# Bulk plasmon width from the viscoelastic functional: a lost factor 2

The attempt in Section 2 is **wrong**: it takes the half width of the plasmon line for the full width. The premises of Section 1 serve both the attempt and its repair.

## 1. Premises

Hartree atomic units are used unless a unit is named. The system is a spin-unpolarised uniform electron gas at zero temperature on a rigid neutralising background:

$$n=\frac{3}{4\pi r_s^3},\qquad v_F=k_F=(3\pi^2n)^{1/3},\qquad \omega_p^2=4\pi n,\qquad V_q=\frac{4\pi}{q^2}.$$

Perturbations vary as $e^{i(qx-\omega t)}$, so a decaying mode has $\operatorname{Im}\omega<0$. We take $q\ll k_F$ and $qv_F\ll\omega_p$, with frequencies above the pair continuum, $\omega>qv_F+q^2/2$. Shifts and widths are kept to order $q^2$.

**Functional.** For a velocity field $\mathbf u$, the linearised exchange-correlation (xc) force per electron is

$$F_i=-\partial_i(f_0\,\delta n)+\frac1n\,\partial_j\sigma_{ij},$$

$$\sigma_{ij}=\tilde\eta\left(\partial_iu_j+\partial_ju_i-\tfrac23\delta_{ij}\nabla\cdot\mathbf u\right)+\tilde\zeta\,\delta_{ij}\nabla\cdot\mathbf u .$$

Here $f_0=d^2e_{xc}/dn^2$ is the kernel of the adiabatic local density approximation (ALDA), $e_{xc}$ is the xc energy per volume, and $\tilde\eta(\omega)$, $\tilde\zeta(\omega)$ are complex viscosities with real parts $\eta$, $\zeta$.

A longitudinal wave has $\sigma_{xx}=iq(\tilde\zeta+\tfrac43\tilde\eta)u$, and continuity gives $u=\omega\,\delta n/(nq)$. Hence $F_x=-iq f_{xcL}\,\delta n$ with

$$f_{xcL}(\omega)=f_0-\frac{i\omega}{n^2}\left(\tilde\zeta+\tfrac43\tilde\eta\right),\qquad \operatorname{Im}f_{xcL}=-\frac{\omega\,\eta_L}{n^2},\qquad \eta_L\equiv\zeta+\tfrac43\eta . \tag{1}$$

We take $\eta_L>0$.

**Response.** Let $\Delta=\mathbf k\cdot\mathbf q+q^2/2$, and let brackets denote the average over the Fermi sphere. Above the continuum the Kohn–Sham response is real:

$$\chi_0=n\left\langle\frac{2\Delta}{\omega^2-\Delta^2}\right\rangle=\frac{nq^2}{\omega^2}\left[1+\frac35\frac{q^2v_F^2}{\omega^2}+O(q^4)\right]. \tag{2}$$

The Dyson equation $\chi^{-1}=\chi_0^{-1}-V_q-f_{xcL}$ then gives

$$V_q\chi=\frac{\omega_p^2}{D},\qquad D=\omega^2-\omega_p^2-q^2\left[\tfrac35v_F^2+nf_{xcL}(\omega)\right].$$

The kernel is taken to be smooth near $\omega_p$. The mode lies within $O(q^2)$ of $\omega_p$, so evaluating $\operatorname{Re}f_{xcL}$ and $\eta_L$ at $\omega_p$ changes $D$ there by $O(q^4)$. Thus

$$D=\omega^2-\Omega^2+iG\omega, \tag{3}$$

$$\Omega^2=\omega_p^2+\beta q^2,\qquad \beta=\tfrac35v_F^2+n\operatorname{Re}f_{xcL}(\omega_p),\qquad G=\frac{\eta_Lq^2}{n},$$

where we require $|\beta|q^2\ll\omega_p^2$ and $G\ll\omega_p$.

**Wanted:** the full width at half maximum, $\Gamma$, of the loss function $L(\omega)=-V_q\operatorname{Im}\chi$.

## 2. The attempt (wrong)

**Step 1.** The plasmon is the root of $D=0$ with positive real part:

$$\omega_{\rm pl}=\sqrt{\Omega^2-G^2/4}-\frac{iG}{2}=\Omega-\frac{iG}{2}+O(q^4).$$

**Step 2.** This pole gives a Lorentzian line centred at $\Omega$. Since $D(\Omega)=iG\Omega$, its height is

$$H=\frac{\omega_p^2}{\Omega G}\simeq\frac{\omega_p}{G}.$$

**Step 3.** "The full width of the line is the distance of the pole from the real axis", so $\Gamma_{\rm w}=|\operatorname{Im}\omega_{\rm pl}|=G/2$.

**Step 4.** Insert $G$ and use (1):

$$\Gamma_{\rm w}=\frac{(\zeta+\tfrac43\eta)\,q^2}{2n}=\frac{nq^2\,|\operatorname{Im}f_{xcL}(\omega_p)|}{2\omega_p}\qquad\textbf{(wrong)}.$$

This has the dimension of a frequency, scales as $q^2$ and vanishes for a real kernel. None of these checks detects a numerical factor.

## 3. The symptom: half the sum rule is missing

The f-sum rule requires

$$\int_0^\infty\omega L(\omega)\,d\omega=\frac{\pi}{2}\omega_p^2 .$$

As $q\to0$, (3) gives $L\to\frac{\pi}{2}\omega_p\,\delta(\omega-\omega_p)$ for $\omega>0$. In this limit the plasmon carries the whole sum.

A Lorentzian of height $H$ and full width $\Gamma$ has area $\pi H\Gamma/2$. The line of the attempt therefore contributes

$$\omega_p\cdot\frac{\pi}{2}\cdot\frac{\omega_p}{G}\cdot\frac{G}{2}=\frac{\pi}{4}\omega_p^2 ,$$

which is half the required weight. Because $G$ cancels, the deficit survives as $q\to0$, and no choice of viscosity removes it. The height was read directly from $D(\Omega)$, so the fault lies in the width.

## 4. The faulty line

Step 3 is false. A pole at $\Omega-i\gamma$ produces the profile

$$-\operatorname{Im}\frac{1}{\omega-\Omega+i\gamma}=\frac{\gamma}{(\omega-\Omega)^2+\gamma^2},$$

which falls to half its maximum at $\Omega-\gamma$ and at $\Omega+\gamma$. So $\gamma=|\operatorname{Im}\omega_{\rm pl}|$ is the **half** width. At the attempt's supposed half-maximum points, $\Omega\pm\gamma/2$, the line still has $4/5$ of its height.

The same factor appears in time: the amplitude decays as $e^{-\gamma t}$, and the energy, being quadratic in the amplitude, as $e^{-2\gamma t}$.

## 5. The mended derivation

Read the width from the loss function itself. By (3),

$$L(\omega)=\frac{\omega_p^2\,G\omega}{(\omega^2-\Omega^2)^2+G^2\omega^2}.$$

For $|\omega-\Omega|$ of order $G$, use $\omega^2-\Omega^2\simeq2\Omega(\omega-\Omega)$ and set $\omega\simeq\Omega\simeq\omega_p$ in the remaining factors:

$$L(\omega)\simeq\frac{\omega_p/G}{1+4(\omega-\Omega)^2/G^2}.$$

The half-maximum points are $\Omega\pm G/2$, so $\Gamma=G=2|\operatorname{Im}\omega_{\rm pl}|$. To order $q^2$,

$$\boxed{\;\Omega-\omega_p=\frac{q^2}{2\omega_p}\left[\tfrac35v_F^2+n\operatorname{Re}f_{xcL}(\omega_p)\right]\;} \tag{4}$$

$$\boxed{\;\Gamma=\frac{nq^2\,|\operatorname{Im}f_{xcL}(\omega_p)|}{\omega_p}=\frac{(\zeta+\tfrac43\eta)\,q^2}{n}\;} \tag{5}$$

with the real parts of the viscosities taken at $\omega_p$.

**Sum rule.** The weight is now $\omega_p\cdot\pi H\Gamma/2=\pi\omega_p^2/2$, as required.

**Energy balance.** For velocity amplitude $u$, the mean kinetic energy density is $n|u|^2/4$. At $\omega_p$ the mean electrostatic energy density $V_q|\delta n|^2/4$ equals it, so the stored energy density is $n|u|^2/2$ at leading order in $q$. The stress dissipates a mean power $\eta_Lq^2|u|^2/2$ per volume. Their ratio, the energy decay rate, is $\eta_Lq^2/n=\Gamma$.

**Real kernels.** The random phase approximation (RPA) sets $f_{xcL}=0$, and the ALDA sets $f_{xcL}=f_0$. Both kernels are real, so both give $\Gamma=0$ outside the pair continuum.

## 6. Size of the error at the density chosen for Cs

Model Cs as a uniform gas with the given $r_s$ = 5.62. Then $k_F$ = 6.45 nm⁻¹ and $\hbar\omega_p$ = 3.54 eV.

By (4), the dispersion at small $q$ is negative when $\beta<0$, that is, when

$$\operatorname{Re}f_{xcL}(\omega_p)<f_c=-\frac{3v_F^2}{5n}=-\frac{9\pi^2}{5k_F}.$$

Here $f_c$ = −52.0 in atomic units (hartree bohr³). The ALDA with exchange alone, $e_x=-\frac34(3/\pi)^{1/3}n^{4/3}$, has $f_0=-\pi/k_F^2$ = −26.9 and thus gives positive dispersion, as does the RPA.

Take two **assumed** model kernels, one on each side of the threshold:

- Kernel A has $\operatorname{Re}f_{xcL}(\omega_p)$ = −30.
- Kernel B has $\operatorname{Re}f_{xcL}(\omega_p)$ = −60, chosen to make the dispersion negative.

Both have an assumed $\operatorname{Im}f_{xcL}(\omega_p)$ = −5, so that $\eta_L/n$ = 0.0517, all in atomic units. The results below belong to these models, not to the metal.

Choose $q/k_F$ = 0.2. The continuum then ends at 0.698 eV, below the plasmon. With the shift $\delta\Omega=\Omega-\omega_p$:

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| Shift, kernel A (meV) | 14.5 | 14.5 |
| Shift, kernel B (meV) | −5.24 | −5.24 |
| Full width, A and B (meV) | 3.28 | 6.57 |
| Energy lifetime, taken as inverse full width (fs) | 201 | 100 |
| $\lvert\delta\Omega\rvert$ over full width, kernel B | 1.60 | 0.798 |
| Fraction of the f-sum | 1/2 | 1 |

As a check, use the unexpanded $\chi_0$ of (2) with kernel B held constant in frequency. The half-maximum points of $L$, found numerically, lie 6.57 meV apart, within one percent of (5).

The loss function $L(\omega)$ is plotted for kernel B at $q/k_F$ = 0.2, comparing this check with the Lorentzians of the mended derivation and of the attempt. The mended line, of full width 6.57 meV, closely follows the result from the unexpanded $\chi_0$. The attempt's line has the same centre and height as the mended one but is only 3.28 meV wide, so it encloses half the area.

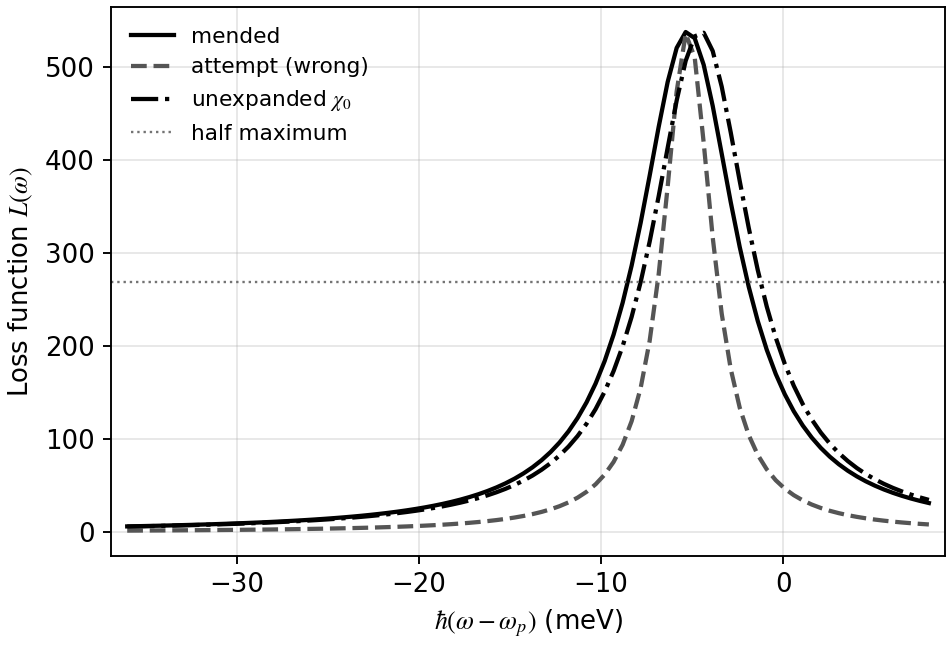

The slip has three consequences:

- The width is too small by half, here by 3.28 meV. Conversely, a viscosity deduced from a given full width with the wrong formula is twice too large.
- The shift and the threshold $f_c$ are unaffected, since they follow from the real part of the kernel.
- The ratio $|\delta\Omega|/\Gamma=|\beta|/(2n|\operatorname{Im}f_{xcL}|)$, independent of $q$ at this order, is doubled. For kernel B the attempt puts the downward shift beyond one full width, whereas the shift is smaller than the full width.